# How do the closed form, widths and weights of the Mollow spectrum follow from the Bloch equations?

A two-level atom is driven by a monochromatic laser and decays by spontaneous emission. I would like to derive its fluorescence spectrum in closed form for any detuning, and to see why a strong resonant drive gives three lines with heights 1:3:1 but areas 1:2:1. Where does the elastic line fit into that count? And what does the result give in numbers for the Ba 554 nm line in an atomic beam?

---

## Answer

The spectrum is a sharp elastic line plus an inelastic part, which is the real part of a quadratic divided by a cubic. The roots of the cubic give the positions and widths of the inelastic lines, and the residues give their weights. Problems 1 to 6 derive this, and Problems 7 and 8 apply it to a model of the barium beam.

**Premises and conventions.** The atom has a ground state $|g\rangle$ and an excited state $|e\rangle$, separated by $\hbar\omega_0$, and is at rest until Problem 8. The excited population decays into $|g\rangle$ at the rate $\Gamma>0$, and there is no other damping. The laser is a classical field of frequency $\omega_L$ and Rabi frequency $\Omega>0$. Frequencies are angular, and widths are half widths at half maximum. For a photon emitted at $\omega$, define

$$\Delta=\omega_L-\omega_0,\qquad x=\omega-\omega_L .$$

We use the dipole and rotating-wave approximations and treat the vacuum field in the Born–Markov approximation, with $\Gamma,\Omega,|\Delta|,|x|\ll\omega_0$. The operators are $\sigma_-=|g\rangle\langle e|$, $\sigma_+=|e\rangle\langle g|$ and $\sigma_z=|e\rangle\langle e|-|g\rangle\langle g|$. In the frame rotating at $\omega_L$,

$$H=-\hbar\Delta\,\sigma_+\sigma_-+\frac{\hbar\Omega}{2}(\sigma_++\sigma_-),$$

$$\dot\rho=-\frac{i}{\hbar}[H,\rho]+\Gamma\Big(\sigma_-\rho\,\sigma_+-\tfrac12\{\sigma_+\sigma_-,\rho\}\Big).\tag{1}$$

### Problem 1. The steady state

*Find the equations of motion of $s=\langle\sigma_-\rangle$, $s^*$ and $w=\langle\sigma_z\rangle$. Solve for the steady state, and show that every initial state relaxes to it.*

**Solution.** Multiply (1) by each operator and take the trace, using $[\sigma_+,\sigma_-]=\sigma_z$ and $[\sigma_z,\sigma_\pm]=\pm2\sigma_\pm$. With the abbreviation $q=\Gamma/2-i\Delta$, the result is the optical Bloch equations

$$\frac{d}{dt}\begin{pmatrix}s\\ s^*\\ w\end{pmatrix}=M\begin{pmatrix}s\\ s^*\\ w\end{pmatrix}-\begin{pmatrix}0\\0\\ \Gamma\end{pmatrix},\qquad M=\begin{pmatrix}-q&0&i\Omega/2\\ 0&-q^*&-i\Omega/2\\ i\Omega&-i\Omega&-\Gamma\end{pmatrix}.\tag{2}$$

In the steady state the first row gives $s=i\Omega w/(2q)$. Since $q+q^*=\Gamma$, the third row becomes $-\Omega^2w/(2|q|^2)=w+1$. Introduce

$$D=\Delta^2+\frac{\Gamma^2}{4}+\frac{\Omega^2}{2},\qquad B=\Gamma^2+\frac{\Omega^2}{2}.$$

Then $w=-|q|^2/D$, and the excited population $p=\rho_{ee}=(1+w)/2$ and the coherence are

$$p=\frac{\Omega^2}{4D},\qquad s=-\frac{2ip\,q^*}{\Omega}.\tag{3}$$

From here on $p$, $s$ and $w=2p-1$ denote these stationary values.

A deviation from the steady state evolves with $e^{Mt}$, so its decay is set by the roots of $f(z)=\det(z-M)$. Expanding the determinant gives

$$f(z)=(z+\Gamma)\Big[\big(z+\tfrac{\Gamma}{2}\big)^2+\Delta^2\Big]+\Omega^2\big(z+\tfrac{\Gamma}{2}\big),\tag{4}$$

or, in powers of $z$,

$$f(z)=z^3+2\Gamma z^2+\Big(\Omega^2+\Delta^2+\frac{5\Gamma^2}{4}\Big)z+\Gamma\Big(\frac{\Omega^2}{2}+\Delta^2+\frac{\Gamma^2}{4}\Big).\tag{5}$$

The last two coefficients are $D+B$ and $\Gamma D$. By the Routh–Hurwitz criterion, a cubic $z^3+a_2z^2+a_1z+a_0$ with positive coefficients has all its roots in the left half plane if $a_2a_1>a_0$. Here the condition reads $2\Gamma(D+B)>\Gamma D$, which holds. Every deviation therefore decays, and $f$ has no zero on the imaginary axis.

### Problem 2. Elastic and inelastic light

*Split the stationary spectrum into a sharp line and a continuous part, and find the photon rate in each.*

**Solution.** The positive-frequency part of the scattered far field is proportional to $\sigma_-$ at the retarded time. By the Wiener–Khinchin theorem, the spectrum is then the Fourier transform of the stationary dipole correlation function. We normalise it so that $S(x)\,dx$ is the number of photons emitted per unit time into all directions within $dx$:

$$S(x)=\frac{\Gamma}{2\pi}\int_{-\infty}^{\infty}\langle\sigma_+(0)\,\sigma_-(\tau)\rangle\,e^{ix\tau}\,d\tau .$$

Integration over $x$ picks out $\tau=0$ and gives the total rate $\Gamma\langle\sigma_+\sigma_-\rangle=\Gamma p$.

Write each operator as its mean plus a fluctuation, as in $\sigma_-=s+\delta\sigma_-$. The correlation function becomes $|s|^2+g_1(\tau)$ with $g_1(\tau)=\langle\delta\sigma_+(0)\,\delta\sigma_-(\tau)\rangle$. The constant transforms into a delta function at the laser frequency. Stationarity gives $g_1(-\tau)=g_1(\tau)^*$, so the rest can be written as an integral over positive times:

$$S(x)=\Gamma|s|^2\delta(x)+S_{\rm inc}(x),\qquad S_{\rm inc}(x)=\frac{\Gamma}{\pi}\,\mathrm{Re}\,G(-ix),\tag{6}$$

where $G(z)=\int_0^\infty g_1(\tau)e^{-z\tau}d\tau$ is the Laplace transform of $g_1$.

From (3), $|s|^2=p|q|^2/D=p(1-2p)$, and hence $g_1(0)=p-|s|^2=2p^2$. The elastic rate and the inelastic (incoherent) rate are

$$R_{\rm el}=\Gamma p(1-2p),\qquad R_{\rm inc}=\int S_{\rm inc}\,dx=2\Gamma p^2 .\tag{7}$$

The inelastic share of the light is $2p$. It tends to zero for a weak drive and to one for $\Omega\gg\Gamma,|\Delta|$, where $p\to1/2$.

### Problem 3. The correlation function

*Find $G(z)$ for arbitrary $\Omega$ and $\Delta$.*

**Solution.** Define $g_2(\tau)=\langle\delta\sigma_+(0)\,\delta\sigma_+(\tau)\rangle$ and $g_3(\tau)=\langle\delta\sigma_+(0)\,\delta\sigma_z(\tau)\rangle$, and collect the three functions in a column $\mathbf g$. Equation (1) is Markovian, so the quantum regression theorem applies: for $\tau\ge0$ the correlations obey the same equations as the deviations of the means, $d\mathbf g/d\tau=M\mathbf g$.

The initial values follow from $\sigma_+\sigma_-=|e\rangle\langle e|$, $\sigma_+^2=0$ and $\sigma_+\sigma_z=-\sigma_+$. With $s^*=2ipq/\Omega$ they are

$$g_1(0)=2p^2,\qquad g_2(0)=-s^{*2}=\frac{4p^2q^2}{\Omega^2},\qquad g_3(0)=-s^*(1+w)=-\frac{4ip^2q}{\Omega}.$$

The Laplace transform of $\mathbf g$ is $(z-M)^{-1}\mathbf g(0)$, and $G$ is its first component. By the cofactor rule, the first row of $(z-M)^{-1}$ is

$$\frac{1}{f(z)}\Big((z+q^*)(z+\Gamma)+\frac{\Omega^2}{2},\quad \frac{\Omega^2}{2},\quad \frac{i\Omega}{2}(z+q^*)\Big).$$

Multiplying this row into the initial values gives

$$f(z)\,G(z)=2p^2\Big[(z+q^*)(z+\Gamma)+\frac{\Omega^2}{2}+q^2+q(z+q^*)\Big].$$

Because $q+q^*=\Gamma$, the last two terms add up to $q(z+\Gamma)$. Together with the first term they make $(z+\Gamma)^2$, and the detuning drops out of the bracket:

$$G(z)=2p^2\,\frac{N(z)}{f(z)},\qquad N(z)=(z+\Gamma)^2+\frac{\Omega^2}{2}.\tag{8}$$

### Problem 4. The closed form

*Evaluate $S_{\rm inc}(x)$. Deduce its symmetry, its far wings and its weak-drive limit.*

**Solution.** The polynomials $N$ and $f$ have real coefficients, so $\mathrm{Re}\,G(-ix)=\mathrm{Re}\,G(ix)$. On the imaginary axis,

$$N(ix)=B-x^2+2i\Gamma x,\qquad f(ix)=\Gamma(D-2x^2)+ix(D+B-x^2).$$

To take the real part of the quotient, multiply its numerator and denominator by $f(ix)^*$. The terms in $x^4$ cancel in the new numerator:

$$\mathrm{Re}\big[N(ix)f(ix)^*\big]=\Gamma(B-x^2)(D-2x^2)+2\Gamma x^2(D+B-x^2)=\Gamma D\,(x^2+B).$$

Insert this in (6) and use $2p^2D=p\,\Omega^2/2$. The result is the Mollow spectrum,

$$\boxed{S_{\rm inc}(x)=\frac{\rho_{ee}\,\Omega^2\Gamma^2}{2\pi}\;\frac{x^2+\Gamma^2+\Omega^2/2}{|f(ix)|^2}}\tag{9}$$

with

$$|f(ix)|^2=\Gamma^2\Big(\frac{\Omega^2}{2}+\Delta^2+\frac{\Gamma^2}{4}-2x^2\Big)^2+x^2\Big(\Omega^2+\Delta^2+\frac{5\Gamma^2}{4}-x^2\Big)^2 .$$

It holds for any ratios of $\Omega$, $\Delta$ and $\Gamma$ under the premises of (1). Three consequences can be read from it.

- The spectrum is even in $x$ and in $\Delta$. It is symmetric about the laser frequency even when the laser is detuned.
- The numerator has degree two and the denominator degree six, so the far wings fall as $x^{-4}$.
- For $\Omega\to0$, equation (4) factorises, and the factor $x^2+\Gamma^2$ cancels between numerator and denominator.

In that weak-drive limit,

$$S_{\rm inc}\simeq\frac{p\,\Omega^2\Gamma^2}{2\pi}\,\frac{1}{\big[(x-\Delta)^2+\Gamma^2/4\big]\big[(x+\Delta)^2+\Gamma^2/4\big]},$$

which at $\Delta=0$ is the square of a Lorentzian.

### Problem 5. Three lines, and the resonant triplet

*(a) Write the spectrum as a sum over the roots of $f$, for the case of one real root and a complex pair. (b) Find the positions, widths, areas and heights for $\Delta=0$ and $\Omega\gg\Gamma$.*

**Solution.** (a) Call the roots $-\gamma_0$ and $-\gamma_1\pm i\nu$, with $\nu>0$. Equation (4) gives $f(-\Gamma)=-\Gamma\Omega^2/2<0$ and $f(-\Gamma/2)=\Gamma\Delta^2/2\ge0$, so $\Gamma/2\le\gamma_0<\Gamma$. By (5) the roots have the sum $-2\Gamma$ and the product $-\Gamma D$. The real root therefore fixes the other two:

$$\gamma_1=\Gamma-\frac{\gamma_0}{2},\qquad \nu^2=\frac{\Gamma D}{\gamma_0}-\gamma_1^2 .\tag{10}$$

Expand $N/f$ in partial fractions. The residue at a root $z_j$ is $N(z_j)/f'(z_j)$. Call it $A_0$ at the real root and $a\mp ib$ at $-\gamma_1\pm i\nu$. Since $N/f\to1/z$ for large $z$, the residues add up to one: $A_0+2a=1$. Taking the real part at $z=ix$ gives

$$S_{\rm inc}=\frac{2\Gamma p^2}{\pi}\left[\frac{A_0\gamma_0}{x^2+\gamma_0^2}+\frac{a\gamma_1-b(x-\nu)}{(x-\nu)^2+\gamma_1^2}+\frac{a\gamma_1+b(x+\nu)}{(x+\nu)^2+\gamma_1^2}\right].\tag{11}$$

The first term is a Lorentzian of half width $\gamma_0$. Each sideband is a Lorentzian of half width $\gamma_1$ plus a term that is odd about the line centre. We define the area of a line by integrating symmetrically about its centre, so the odd term adds nothing. The central line and each sideband then have the areas

$$R_0=2\Gamma p^2A_0,\qquad R_\pm=2\Gamma p^2a=\Gamma p^2(1-A_0).\tag{12}$$

(b) At $\Delta=0$, equation (4) factorises:

$$f(z)=\big(z+\tfrac{\Gamma}{2}\big)\Big[z^2+\tfrac32\Gamma z+\tfrac12\Gamma^2+\Omega^2\Big].$$

For $\Omega>\Gamma/4$ the quadratic has complex roots, and

$$\gamma_0=\frac{\Gamma}{2},\qquad\gamma_1=\frac{3\Gamma}{4},\qquad\nu=\sqrt{\Omega^2-\frac{\Gamma^2}{16}} .$$

At the real root, $N=\Gamma^2/4+\Omega^2/2$ and $f'=\Omega^2$. At the root $-3\Gamma/4+i\nu$, we have $N=\Gamma^2/8-\Omega^2/2+i\Gamma\nu/2$ and $f'=2i\nu(i\nu-\Gamma/4)$. The quotients are

$$A_0=\frac{2\Omega^2+\Gamma^2}{4\Omega^2}=\frac{1}{4p},\qquad a=\frac{2\Omega^2-\Gamma^2}{8\Omega^2},\qquad b=\frac{\Gamma(10\Omega^2-\Gamma^2)}{32\,\nu\,\Omega^2}.$$

By (7) and (12), the areas divided by the total rate $\Gamma p$ are thus $1/2$ for the inelastic central line, $p-1/4$ for each sideband and $1-2p$ for the elastic line. The sideband area is negative for $\Omega<\Gamma/\sqrt2$, where the three terms of (11) overlap. We read the areas (12) as photon rates when the lines are well separated, $\nu\gg\Gamma$. Whatever the elastic line carries is then missing from the two sidebands.

For $\Omega\gg\Gamma$ we have $p\to1/2$, $A_0\to1/2$, $a\to1/4$, $b\to0$ and $\nu\to\Omega$. The elastic share vanishes, and near the three peaks

$$S_{\rm inc}\simeq\frac{\Gamma}{8}L_{3\Gamma/4}(x+\Omega)+\frac{\Gamma}{4}L_{\Gamma/2}(x)+\frac{\Gamma}{8}L_{3\Gamma/4}(x-\Omega).\tag{13}$$

Here $L_\gamma(x)=(\gamma/\pi)/(x^2+\gamma^2)$ is the Lorentzian of unit area, whose height is $1/(\pi\gamma)$.

| Line | Position $x$ | Half width | Area | Height |
|---|---|---|---|---|
| lower sideband | $-\Omega$ | $3\Gamma/4$ | $\Gamma/8$ | $1/(6\pi)$ |
| centre | $0$ | $\Gamma/2$ | $\Gamma/4$ | $1/(2\pi)$ |
| upper sideband | $+\Omega$ | $3\Gamma/4$ | $\Gamma/8$ | $1/(6\pi)$ |

The **areas are 1:2:1**. A sideband has half the area of the central line and $3/2$ times its width, so it is one third as high, and the **heights are 1:3:1**.

### Problem 6. Detuning and the dressed states

*Put $W=\sqrt{\Omega^2+\Delta^2}$, $\cos\theta=\Delta/W$ and $\sin\theta=\Omega/W$. Find the widths and areas for $W\gg\Gamma$ at fixed $\theta$, and recover the areas by counting transitions between the eigenstates of $H$.*

**Solution.** The real root is of order $\Gamma$. Dropping terms of relative order $\Gamma^2/W^2$ in (5) leaves $W^2z+\Gamma(\Delta^2+\Omega^2/2)=0$. This equation and (10) give

$$\gamma_0=\frac{\Gamma}{2}(1+\cos^2\theta),\qquad\gamma_1=\frac{\Gamma}{4}(3-\cos^2\theta),\qquad\nu=W.\tag{14}$$

To the same order, $N(-\gamma_0)=\Omega^2/2$ and $f'(-\gamma_0)=W^2$, so $A_0=\tfrac12\sin^2\theta$. The population is $p=\sin^2\theta/[2(1+\cos^2\theta)]$. Equations (7) and (12) become

$$R_{\rm el}=\frac{\Gamma\sin^2\theta\cos^2\theta}{(1+\cos^2\theta)^2},\qquad R_0=\frac{\Gamma\sin^6\theta}{4(1+\cos^2\theta)^2},\qquad R_\pm=\frac{\Gamma\sin^4\theta}{8(1+\cos^2\theta)}.\tag{15}$$

The eigenstates of $H$, the dressed states, have the energies $E_\pm=\hbar(-\Delta\pm W)/2$ and are

$$|+\rangle=\cos\tfrac\theta2\,|g\rangle+\sin\tfrac\theta2\,|e\rangle,\qquad|-\rangle=-\sin\tfrac\theta2\,|g\rangle+\cos\tfrac\theta2\,|e\rangle .$$

For $W\gg\Gamma$ we make the secular approximation, which drops the coupling between their populations and their coherences. Equation (1) then describes jumps $i\to j$ at the rate $\Gamma|\langle j|\sigma_-|i\rangle|^2$, each emitting a photon at $x=(E_i-E_j)/\hbar$:

- The jump $+\to-$ emits at $x=+W$, at the rate $\Gamma\sin^4(\theta/2)$.
- The jump $-\to+$ emits at $x=-W$, at the rate $\Gamma\cos^4(\theta/2)$.
- The jumps $+\to+$ and $-\to-$ emit at $x=0$, each at the rate $\tfrac14\Gamma\sin^2\theta$.

In the steady state the flows $+\to-$ and $-\to+$ balance, so the two sidebands have equal areas at any detuning. The balance fixes the population of $|+\rangle$ as

$$P_+=\frac{\cos^4(\theta/2)}{\cos^4(\theta/2)+\sin^4(\theta/2)}.$$

The denominator equals $(1+\cos^2\theta)/2$. Hence the flow $P_+\Gamma\sin^4(\theta/2)$ equals $R_\pm$ of (15). The populations relax at the sum of the two transfer rates, which equals $\gamma_0$ of (14). The emission at $x=0$ has the total rate $\tfrac14\Gamma\sin^2\theta$, which equals $R_0+R_{\rm el}$.

On resonance $\theta=\pi/2$. All four jumps have the rate $\Gamma/4$ and both populations are $1/2$, so each jump carries $\Gamma/8$. Two of the four emit at the laser frequency and one feeds each sideband, which is the ratio 1:2:1.

### Problem 7. A model of the Ba 554 nm line

*Model the line at $\lambda$ = 554 nm as a closed two-level transition with its dipole along the linear polarisation of the laser, and assume $\Gamma/2\pi$ = 20 MHz. For a uniform intensity $I$ = 2 W/cm², find the spectrum on resonance and at $\Delta/2\pi$ = 100 MHz.*

**Solution.** The two-level structure and the decay rate are assumptions, so the numbers below belong to this model and are not data on barium.

Let $d$ be the dipole matrix element and $E_0$ the field amplitude. The Wigner–Weisskopf decay rate in free space, the Rabi frequency and the intensity are

$$\Gamma=\frac{\omega_0^3d^2}{3\pi\varepsilon_0\hbar c^3},\qquad\Omega=\frac{dE_0}{\hbar},\qquad I=\tfrac12\varepsilon_0cE_0^2 .$$

Eliminating $d$ and $E_0$, with $\omega_0=2\pi c/\lambda$, gives

$$\frac{2\Omega^2}{\Gamma^2}=\frac{I}{I_{\rm sat}},\qquad I_{\rm sat}=\frac{\pi hc\,\Gamma}{3\lambda^3}.$$

The saturation intensity is 15.4 mW/cm². Hence $\Omega/\Gamma$ = 8.07, or $\Omega/2\pi$ = 161.3 MHz. On resonance $p$ = 0.496, and an atom scatters 6.24 × 10⁷ photons per second. With the detuning, $p$ falls to 0.281.

In the table, the columns marked "cubic" use the real root of (5) together with (7), (10) and (12). The columns marked "limit" use (14) and (15). Shares are fractions of the total rate $\Gamma p$.

| Quantity | Resonant, cubic | Resonant, limit | Detuned, cubic | Detuned, limit |
|---|---|---|---|---|
| $\nu/2\pi$ (MHz) | 161.2 | 161.3 | 189.7 | 189.8 |
| $\gamma_0/2\pi$ (MHz) | 10.0 | 10.0 | 12.8 | 12.8 |
| $\gamma_1/2\pi$ (MHz) | 15.0 | 15.0 | 13.6 | 13.6 |
| elastic share | 0.008 | 0 | 0.437 | 0.435 |
| inelastic central share | 1/2 | 1/2 | 0.204 | 0.204 |
| share of each sideband | 0.246 | 1/4 | 0.179 | 0.181 |

The limiting formulas reproduce the frequencies and widths to better than one per cent. Detuning moves the sidebands outward, broadens the central line and narrows the sidebands. At the chosen detuning, the elastic line carries more photons than the inelastic central line.

On resonance, maximising (9) numerically puts the sideband maxima at $|x|/2\pi$ = 160.0 MHz. They lie inside $\pm\nu$, on the side that the odd terms of (11) raise when $b>0$. The central maximum is 3.01 times as high as a sideband maximum.

The plot below shows the inelastic spectrum (9) for $\Omega/\Gamma$ = 8.07, on resonance and at $\Delta/2\pi$ = 100 MHz; since it is even in $x$, only the half $x\ge0$ is drawn, and the elastic line at $x=0$ is left out. On resonance the central line and the sideband have nearly the strong-drive heights $1/(2\pi)$ and $1/(6\pi)$ of (13). With the detuning the sideband moves outward and both lines become lower, the central one by the larger factor.

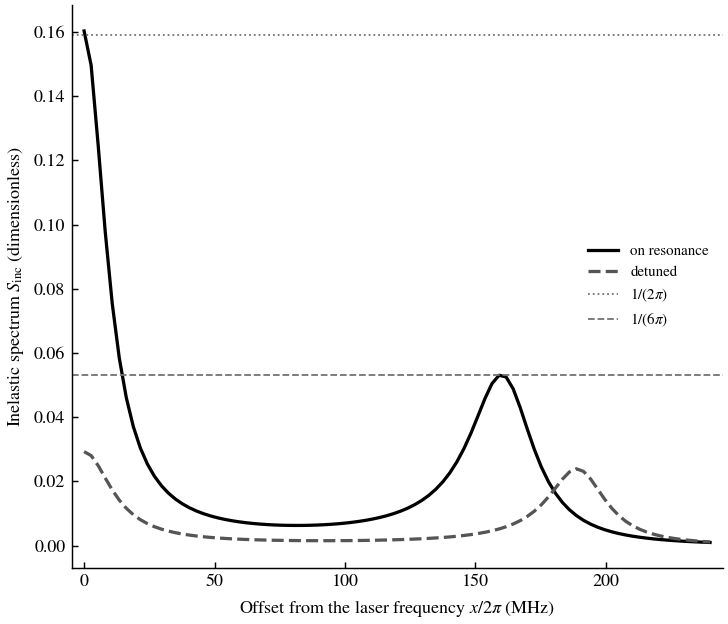

### Problem 8. The same atoms in a beam

*Atoms of mass $m$ = 138 amu cross the resonant laser of Problem 7 at right angles and are viewed perpendicular to both beams. The polarisation lies along the atomic beam. Assume a speed $v$ = 400 m/s, an illuminated length $\ell$ = 1 mm, and independent Gaussian velocity components along the laser and along the line of sight, each with zero mean and rms value $v_\perp$ = 3 m/s. Find the spectrum at an ideal spectrometer.*

**Solution.** The transit time is $T=\ell/v$ = 2.50 × 10⁻⁶ s. The slowest transient of (2) decays at the rate $\Gamma/2$, and $\Gamma T/2$ = 157, so we take the atoms to be in the steady state throughout the transit. Each then scatters $n=\Gamma pT$ = 156 photons.

Let $k=2\pi/\lambda$, and let $v_L$ and $v_d$ be the velocity components along the laser and towards the detector. To first order in the velocity over $c$, an atom sees the laser at $\omega_L-kv_L$. A photon that it emits at an offset $x'$ from this frequency reaches the detector at

$$x=x'+k(v_d-v_L).$$

The motion thus has two effects: it detunes the atom by $-kv_L$, and it displaces the atom's whole spectrum.

The rms detuning is $kv_\perp/2\pi$ = 5.42 MHz. It enters $W$ quadratically, and a detuning of this size raises $W/2\pi$ by 0.091 MHz. Each scattered photon also transfers a mean momentum $\hbar k$ along the laser, because the dipole emission pattern is inversion symmetric. Over the transit this changes $kv_L$ by $n\hbar k^2/m$, which divided by $2\pi$ is 1.5 MHz, less than the rms detuning. As further premises of the model, we keep $\Delta=0$ in the line shape and leave out recoil.

The displacement $\xi=k(v_d-v_L)$ is a Gaussian variable with the rms value $\sigma_D=\sqrt2\,kv_\perp$, so that $\sigma_D/2\pi$ = 7.66 MHz. Up to a constant collection factor, the detected spectrum per atom is

$$\bar S(x)=R_{\rm el}\,\phi(x)+\int S_{\rm inc}(x-\xi)\,\phi(\xi)\,d\xi,\qquad\phi(\xi)=\frac{e^{-\xi^2/2\sigma_D^2}}{\sqrt{2\pi}\,\sigma_D}.\tag{16}$$

The Gaussian has unit area, so the convolution preserves the area of each line. It does change the heights. The substitution $\xi=\sqrt2\,\sigma_Dt$ shows that the peak of a Lorentzian of half width $\gamma$ is multiplied by

$$V(y)=\frac{1}{\sqrt\pi}\int_{-\infty}^{\infty}\frac{y^2e^{-t^2}}{t^2+y^2}\,dt=\sqrt\pi\,y\,e^{y^2}\operatorname{erfc}y,\qquad y=\frac{\gamma}{\sqrt2\,\sigma_D}.$$

The integrand increases with $y$, so a narrower line loses more of its height. For the triplet (13), $V$ = 0.736 at the centre and $V$ = 0.838 for the sidebands, which lowers the height ratio from 3 to 2.63.

Numerical integration of (16) with the full form (9) gives 2.64 for the ratio of the inelastic spectrum at $x=0$ to that at a sideband maximum. The elastic line, now a Gaussian of finite height, raises this to 2.73.

The model beam therefore shows a central line and two sidebands about 160 MHz to either side of it. With the elastic light counted in the central line, the heights are 1 : 2.73 : 1 and the areas are 1 : 2.06 : 1.